Closed shells and smoothed level density of trapped fermions: limits and scaling

1. Model and conventions

We consider N noninteracting fermions of mass m in the potential V = m(ωx²x² + ωy²y² + ωz²z²)/2. They have two internal states, which play the part of spin 1/2 and feel the same potential. Energies are measured from the bottom of the trap, so the single-particle levels are

E = ħωx(nx + 1/2) + ħωy(ny + 1/2) + ħωz(nz + 1/2), with nx, ny, nz = 0, 1, 2, …

The total energy is U. Both N and U count the two components together, while the level density g(E) and the single-particle partition function Z(β) count one component. Sections 3 to 6 treat zero temperature. At temperature T we use the grand canonical ensemble, with β = 1/(k_B T) and one chemical potential μ for both components; N and U are then mean values.

2. Dimensional analysis

Let ω = (ωx ωy ωz)^(1/3), which is the common frequency if the trap is isotropic. From ħ, m and ω we can form one energy, ħω, and one length, b = √(ħ/mω), but no pure number. With positions in units of b and momenta in units of ħ/b, the Hamiltonian is ħω times an operator that contains the frequency ratios and not the mass. Every energy of the gas is therefore ħω, and every length b, times a function of N, the frequency ratios and k_B T/ħω.

We use the reduced variables

η = E/ħω, ε = μ/ħω, τ = k_B T/ħω,

s = (3N)^(1/3), A = (ωx² + ωy² + ωz²)/(3ω²),

and define the Fermi energy and temperature by E_F = k_B T_F = sħω. By the inequality of arithmetic and geometric means A ≥ 1, with equality for the isotropic trap.

3. Closed shells of the isotropic trap

Shell n contains the states with nx + ny + nz = n and has energy (n + 3/2)ħω. For each nx there are n − nx + 1 choices of ny, which gives (n + 1)(n + 2)/2 orbitals and room for (n + 1)(n + 2) atoms. Filling shells 0 to K gives

N = Σ (n + 1)(n + 2) = (K + 1)(K + 2)(K + 3)/3,  (1)

U/ħω = Σ (n + 1)(n + 2)(n + 3/2) = (K + 1)(K + 2)²(K + 3)/4.  (2)

Both follow by induction: each right side vanishes at K = −1 and grows by the summand with n = K when K − 1 is replaced by K.

By the virial theorem the potential energy mω²⟨r²⟩/2 of an eigenstate is half its energy, so ⟨r²⟩ = (n + 3/2)b². Summed over all atoms,

Σ⟨r²⟩ = b²U/ħω = b²(K + 1)(K + 2)²(K + 3)/4.  (3)

Put L = K + 2, so that Lħω is the middle of the gap above the last filled shell. With r_rms² = Σ⟨r²⟩/N, equations (1) to (3) become

s³ = L³ − L, U = (3/4)NLħω, r_rms² = (3/4)Lb².

The small-N end is K = 0, with N = 2, U = 3ħω and r_rms² = 3b²/2. For large N, insert L = s + 1/(3s) + d into the cubic. This leaves 1/(27s³) + 3s²d = 0 at leading order, so d = −1/(81s⁵). Since U/ħω = s³L/4,

U/ħω = s⁴/4 + s²/12 − 1/(324s²) + …,  (4)

r_rms = (√3/2) b √s [1 + 1/(6s²) + …].

To leading order U = (3/4)NE_F, which grows as N^(4/3), and the radius grows as N^(1/6). The relative correction to U is 1/(3s²). It equals 0.101 at N = 2 and falls as N^(−2/3), so the first term of (4) is the largest at every closed shell.

4. The smoothed level density

For arbitrary frequencies the partition function is a product of three geometric series, one for each axis:

Z(β) = Π 1/[2 sinh(βħωi/2)], with i = x, y, z.

Each factor expands as [1 − (βħωi)²/24 + …]/(βħωi). When every βħωi is small,

Z(β) = [1/β³ − ħ²(ωx² + ωy² + ωz²)/(24β)]/(ħω)³ + O(β).  (5)

Z is the Laplace transform of the level density. We define the smoothed density as the polynomial on E > 0 whose transform reproduces the terms of (5) that diverge as β → 0. The transform of E²/2 is 1/β³ and that of 1 is 1/β, so

g(E) = [E²/2 − ħ²(ωx² + ωy² + ωz²)/24]/(ħ³ωx ωy ωz).  (6)

For both components this is η² − A/4 states per unit of η. The two terms cancel at E = ħ√[(ωx² + ωy² + ωz²)/12]. That energy lies below the ground level ħ(ωx + ωy + ωz)/2, so g is positive over the whole spectrum.

Filling the smoothed density from 0 to μ gives the particle number and a smoothed energy Ũ:

s³ = ε³ − (3/4)Aε, Ũ/ħω = ε⁴/4 − Aε²/8.

For s² ≫ A we solve the first relation as in section 3 and insert the result into the second:

ε = s + A/(4s) + …, Ũ/ħω = s⁴/4 + As²/8 + A²/32 + ….  (7)

Thus μ/E_F tends to 1 at large N, and the expansion parameter is the relative shift

δ = A/(4s²) = ħ²(ωx² + ωy² + ωz²)/(12E_F²).

5. Shell energy

For A = 1, equations (4) and (7) agree in the s⁴ term but differ in the s² term. A closed shell lies below the smoothed energy by s²ħω/24 at leading order.

Now fill a fraction f of shell K + 1. Each added atom costs the same energy, so U(N) follows the chord between two neighbouring closed shells. Because ds/dN = 1/s², the leading term s⁴/4 has second derivative 1/s² with respect to N. The shell holds ΔN ≈ s² atoms, so the chord lies above the curve (4) by f(1 − f)(ΔN)²/(2s²) ≈ f(1 − f)s²/2, in units of ħω. Hence

(U − Ũ)/ħω = s²[f(1 − f)/2 − 1/24] + O(s).  (8)

The bracket runs from −1/24 at a closed shell to +1/12 at half filling. In the isotropic trap at zero temperature, the shell energy is thus of the same order, N^(2/3), as the correction produced by the constant term of (6).

6. Anisotropy and dimensional crossover

Take ωx = ωy = ω⊥ and ωz = λω⊥. Then ω = λ^(1/3)ω⊥ and

A = (2 + λ²)/(3λ^(2/3)).

Near isotropy A ≈ 1 + (4/9)(λ − 1)², so a small deformation at fixed ω changes Ũ in second order. For a cigar, λ ≪ 1, A approaches (2/3)λ^(−2/3), with relative correction λ²/2. For a pancake, λ ≫ 1, it approaches λ^(4/3)/3, with relative correction 2/λ².

Cigar. Let 1/λ be an integer. The orbitals with nx = ny = 0 and nz < 1/λ lie below the first transversely excited level, and they hold

N_1D = 2/λ

atoms. For even N ≤ N_1D, summing 2(nz + 1/2) over the lowest N/2 axial levels gives

U = Nħω⊥ + ħωz N²/4.

Pancake. Let λ be an integer. The orbitals with nz = 0 and n = nx + ny < λ lie below the first axially excited level. Planar shell n holds 2(n + 1) atoms, each with planar energy (n + 1)ħω⊥, so these orbitals hold

N_2D = λ(λ + 1)

atoms. Filling planar shells 0 to K, with K < λ, gives N = (K + 1)(K + 2) and a planar energy (2/3)ħω⊥N(K + 3/2). Since (K + 3/2)² = N + 1/4,

U = Nħωz/2 + ħω⊥ N√(4N + 1)/3.

For large N the last term is (2/3)ħω⊥N^(3/2)[1 + 1/(8N) + …]. Apart from the zero-point energy of the frozen directions, U therefore scales as N^(1 + 1/D), where D = 1, 2 or 3 is the number of active directions.

Inserting the limiting forms of A into δ gives

δ ≈ 6^(−5/3)(N_1D/N)^(2/3) for the cigar,

δ ≈ (3^(−2/3)/12)(N_2D/N)^(2/3) for the pancake.

The prefactors are 0.0505 and 0.0401. The parameter δ thus measures the distance from the dimensional crossover. At fixed N, the three-dimensional regime N ≫ N_1D, N_2D is the window 2/N ≪ λ ≪ √N.

7. Temperature

Damping of the shells. In the isotropic trap the levels lie at half-integer η and hold η² − 1/4 atoms each. This weight vanishes at η = 1/2, so that point can be included. Poisson summation then gives the density of both components for η > 0 as

(η² − 1/4)[1 + 2 Σ (−1)^j cos 2πjη], with j = 1, 2, …

The nonoscillating part is (6) again. The derivative ∂N/∂ε is this density integrated with the derivative of the Fermi function, 1/{4τ cosh²[(η − ε)/(2τ)]}. That kernel has unit area, and its Fourier transform multiplies harmonic j by

R_j = u_j/sinh u_j, where u_j = 2π²jτ.

For ε ≫ 1 and ε ≫ τ the factor η² − 1/4 can be replaced by ε² at leading order, so

∂N/∂ε ≈ ε²[1 + 2 Σ (−1)^j R_j cos 2πjε].  (9)

The damping factor is 1 − u²/6 + … for small u and approaches 2u exp(−u) for large u. We place the crossover at u₁ = 1:

k_B T₁ = ħω/(2π²).

Degenerate gas. Now use the smoothed density, with any A, and take μ ≫ k_B T. The Sommerfeld expansion terminates because g is a polynomial. Up to terms of order exp(−ε/τ),

s³ = ε³ + [π²τ² − (3/4)A]ε,

and the energy Ũ/ħω gains π²τ²ε²/2 plus terms independent of ε. Solving for ε at fixed N gives, to first order in δ and (T/T_F)²,

μ/E_F = 1 + δ − (π²/3)(T/T_F)²,  (10)

Ũ = (3/4)NE_F [1 + 2δ + (2π²/3)(T/T_F)²].  (11)

In both expressions the thermal term matches the δ term in magnitude at

k_B T₂ = (√3/2)(ħω/π)√A,

which is independent of N.

In the isotropic trap the shell oscillation adds to (10). Integrating the first harmonic of (9) gives a contribution −(ε²/π)R₁ sin 2πε to N. At fixed N, and to first order in R₁, this makes ε oscillate with amplitude R₁/π. The amplitude equals the smooth shift 1/(4s) at a temperature T₃ defined by

u₁/sinh u₁ = π/(4s).

For large s this reads u₁ ≈ ln(8su₁/π), so T₃ grows logarithmically with N.

Classical gas. For small fugacity ζ = exp(βμ), expanding the Fermi function gives

N = 2[ζZ(β) − ζ²Z(2β) + …], U = −2[ζZ′(β) − ζ²Z′(2β) + …],

where the prime denotes the derivative with respect to the argument. For τ² ≫ A, equation (5) reads Z ≈ τ³[1 − A/(8τ²)]. Its leading term gives N = 2τ³(ζ − ζ²/8) and U/ħω = 6τ⁴(ζ − ζ²/16). The energy per atom is then 3k_B T(1 + ζ/16), with ζ ≈ (T_F/T)³/6, so small ζ corresponds to T ≫ T_F. The second term of Z adds Aħω/(4τ) to the energy per atom, −Z′/Z. To first order in both corrections,

U = 3Nk_B T [1 + (T_F/T)³/96 + A/(12τ²)].  (12)

The first correction comes from Fermi statistics and the second from the level spacing. Their ratio is s³/(8τA), so the second is the larger above

k_B T₄ = (3/8)Nħω/A.

This crossover lies in the classical range provided s²/8 ≫ A.

8. Numbers for two-component Li-6

We model the gas as noninteracting atoms of mass 6.015 amu in a trap with an assumed mean frequency ω/2π = 500 Hz. The results below belong to this model. Its units are b = 1.83 μm and ħω/k_B = 24.0 nK. For the isotropic trap, equations (1) to (3) give the following values, where "excess" is the relative amount by which U exceeds (3/4)NE_F.

K | N | U/ħω | r_rms (μm) | excess | 1/(3s²)
0 | 2 | 3 | 2.25 | 0.101 | 0.101
2 | 20 | 60 | 3.18 | 0.0217 | 0.0217
10 | 572 | 5148 | 5.50 | 0.00233 | 0.00233
60 | 79422 | 3.69 × 10⁶ | 12.5 | 8.67 × 10⁻⁵ | 8.67 × 10⁻⁵

In each row the leading correction 1/(3s²) reproduces the excess to within one percent of its value.

Take the last row, for which s = 61.99 and δ = 6.50 × 10⁻⁵. Its energy lies 160 ħω below the smoothed energy, and (8) gives 160 ħω for this difference.

At the same N and ω, the three-dimensional window is 2.52 × 10⁻⁵ ≪ λ ≪ 282. A cigar with λ = 0.01 has N_1D = 200, A = 14.4 and δ = 9.34 × 10⁻⁴. A pancake with λ = 100 has N_2D = 10100, A = 155 and δ = 0.0101. In both traps N exceeds the crossover number.

The temperature scales of the isotropic trap with this N are:

Scale | Meaning | Dependence on N | Value
T₁ | shell damping sets in | none | 1.22 nK
T₂ | thermal shift of μ matches the smooth shift | none | 6.61 nK
T₃ | shell oscillation of μ matches the smooth shift | logarithmic | 8.52 nK
T_F | degenerate gas turns classical | N^(1/3) | 1.49 μK
T₄ | the two corrections in (12) are equal | N | 715 μK

Here T₂ < T₃: by the time the shell oscillation of μ has dropped to the size of the smooth shift, the thermal shift is already the larger of the two terms in (10). At fixed N and trap shape, all five temperatures are proportional to ω and independent of the mass, while the radii scale as (mω)^(−1/2).

As the temperature rises in the isotropic trap with N = 79422 and ω/2π = 500 Hz, the three corrections to μ/ħω plotted in the figure change order: the shell oscillation, with amplitude R₁/π to first order in R₁, dies out almost exponentially, the magnitude π²τ²/(3s) of the thermal shift grows, and the smooth shift 1/(4s) stays at 0.00403. The thermal shift rises through the smooth shift at T₂ = 6.61 nK, and the oscillation falls through it only at T₃ = 8.52 nK. At this N the smooth shift is therefore never the largest of the three.

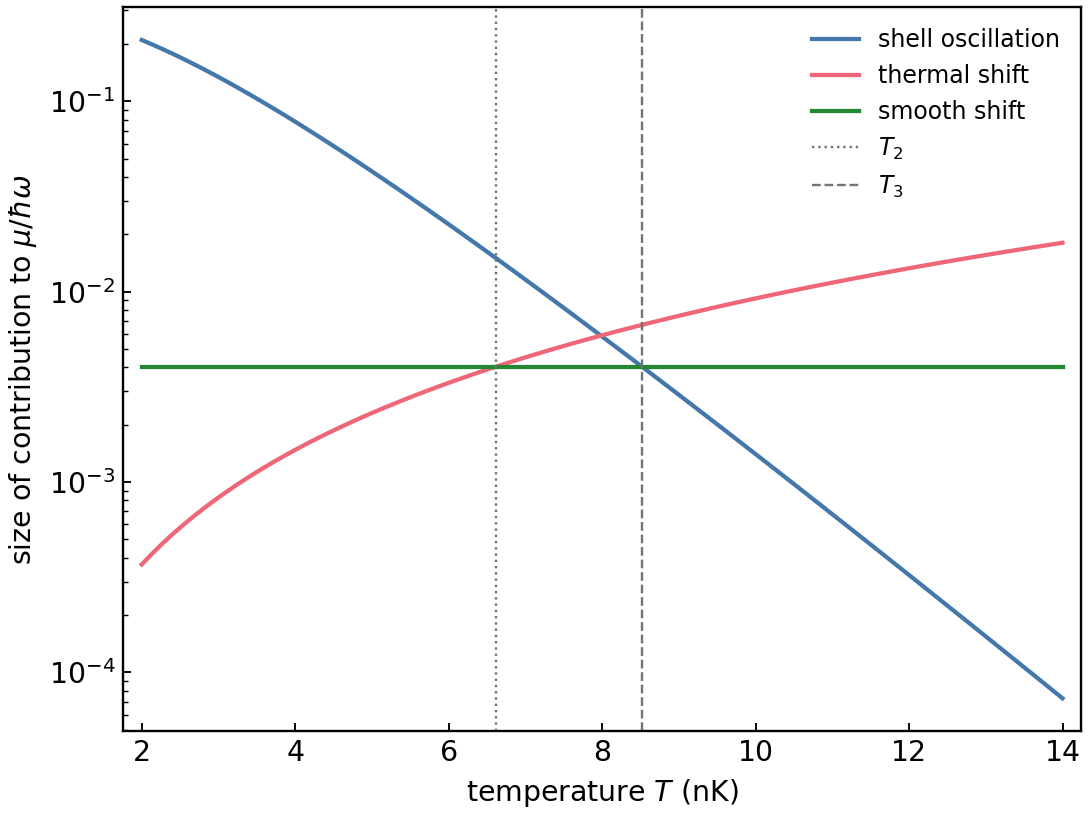

